# Flat supply impedance: the inductance of the decoupling branch

## Statement

A supply branch $Z_s=R+sL$ in parallel with a decoupling branch $Z_d=R+1/(sC)$ has impedance $Z=R$ at every frequency when $R=\sqrt{L/C}$. A load-current step $I$ then lowers the supply voltage by $IR$ without ringing. The elements are lumped, linear and constant, the voltage source is ideal, and the circuit starts at rest. The Laplace variable is $s$, with $s=i\omega=2\pi if$ for sinusoids.

The result assumes that the decoupling branch has no inductance. Give that branch a series inductance $\ell$, keep $R=\sqrt{L/C}$, and define $\tau=\sqrt{LC}$, $p=s\tau$ and $\varepsilon=\ell/L$. To first order in $\varepsilon$, the deviation $\Delta Z=Z-R$ is

$$\Delta Z_1=s\ell\left(\frac{p}{1+p}\right)^2. \tag{1}$$

If the current rises linearly from zero to $I$ in a time $t_r=x_r\tau$, the voltage drop just before the ramp ends exceeds $IR$, to first order, by

$$\Delta v_1=\frac{\ell I}{t_r}(1-x_r)e^{-x_r}. \tag{2}$$

## Where the assumption enters

The parallel combination $Z=Z_sZ_d/(Z_s+Z_d)$ obeys

$$Z-R=\frac{(Z_s-R)(Z_d-R)-R^2}{Z_s+Z_d}.$$

For $\ell=0$ the product in the numerator is the constant $L/C$, which $R^2$ cancels. With $Z_d=R+s\ell+1/(sC)$ it becomes $L/C+s^2L\ell$, and no constant $R$ cancels this at every frequency.

## Proof of the correction

Substituting $sL=pR$, $s\ell=\varepsilon pR$ and $1/(sC)=R/p$ gives

$$\Delta Z=R\,\frac{\varepsilon p^3}{(1+p)^2+\varepsilon p^2}. \tag{3}$$

The term linear in $\varepsilon$ is (1). Since $\Delta Z_1/\Delta Z=1+\varepsilon p^2/(1+p)^2$ and $|p/(1+p)|<1$ for imaginary $p$, the relative error of (1) is below $\varepsilon$ at every nonzero frequency.

The impedance stays close to $R$ until $\omega\ell$ approaches $R$ and then rises in proportion to frequency, while the first-order term (1) follows the full deviation (3) closely throughout. The figure shows $|Z|$, $|\Delta Z|$ and $|\Delta Z_1|$ in units of $R$ against $\omega\tau$ for an assumed $\varepsilon=$ 0.050, with $\omega\ell=R$ marked at $\omega\tau=1/\varepsilon=$ 20.

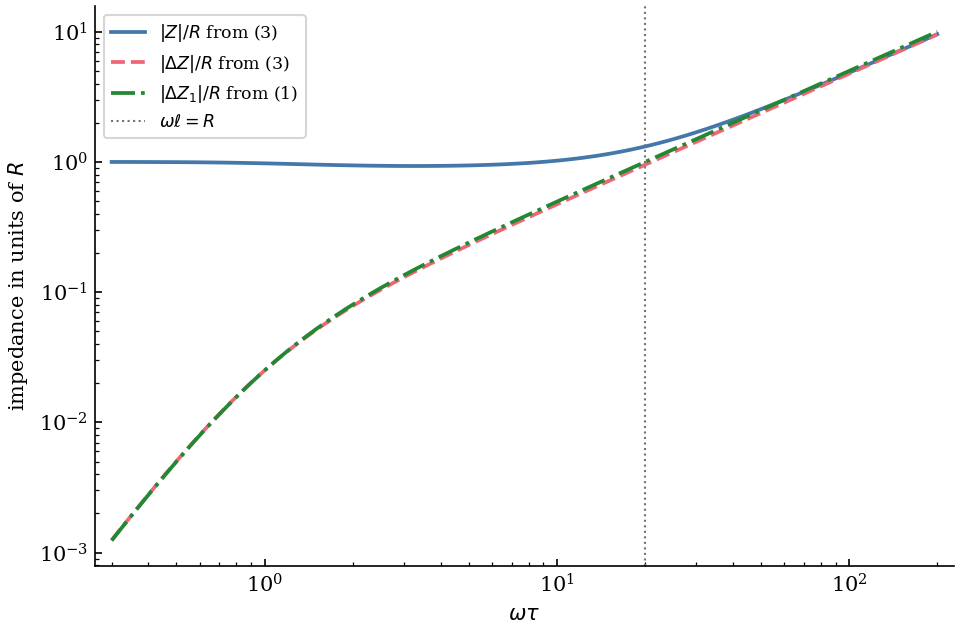

During the ramp the current is $Ix/x_r$, with $x=t/\tau$. The transform of this linear function with respect to $x$ is $I/(x_rp^2)$. Multiplying by $R+\Delta Z$ and inverting gives the drop

$$v=\frac{IR}{x_r}\,[x+\varepsilon g(x)],\qquad 0<x<x_r,$$

where $g$ is the inverse transform of $p/[(1+p)^2+\varepsilon p^2]$. The poles lie at $p=-a\pm ib$, with $a=1/(1+\varepsilon)$ and $b=a\sqrt\varepsilon$, so

$$g(x)=a\,e^{-ax}\left(\cos bx-\frac{\sin bx}{\sqrt\varepsilon}\right).$$

Because $R\tau=L$, the excess at the end of the ramp is

$$\Delta v=\frac{\ell I}{t_r}\,g(x_r). \tag{4}$$

As $\varepsilon\to0$, $g\to(1-x)e^{-x}$, which proves (2).

## Size in a package

A package path of $L=$ 100 pH with a land-side capacitance of $C=$ 1 µF requires $R=$ 10 mΩ and has $\tau=$ 10 ns. Take an assumed $\ell=$ 5 pH, so that $\varepsilon=$ 0.050; the following values belong to this model. The first row is at $\omega\tau=1$.

| $f$ (MHz) | $\lvert\Delta Z_1\rvert/R$ from (1) | $\lvert\Delta Z\rvert/R$ from (3) | $\lvert Z\rvert/R$ from (3) |
|---|---|---|---|
| 15.9 | 0.0250 | 0.0250 | 0.975 |
| 100 | 0.306 | 0.293 | 0.955 |
| 1000 | 3.14 | 2.99 | 3.13 |

For $I=$ 10 A and an assumed rise time $t_r=$ 1 ns, the flat-impedance drop is $IR=$ 100 mV. The first-order excess (2) is 40.7 mV. The full expression (4) gives 39.2 mV, or 39 % of $IR$.

The complex poles make the transient oscillatory, but it shrinks by the factor $e^{-\pi/\sqrt\varepsilon}=$ 7.9 × 10⁻⁷ in each half-period. The excess during the edge is large despite the small $\varepsilon$ because, for $t_r\ll\tau$, (2) gives $\Delta v_1/(IR)\approx\ell/(Rt_r)$, and this ratio is 0.50 here. For such edges, keeping the drop near $IR$ requires $\ell\ll Rt_r$ in addition to $R=\sqrt{L/C}$.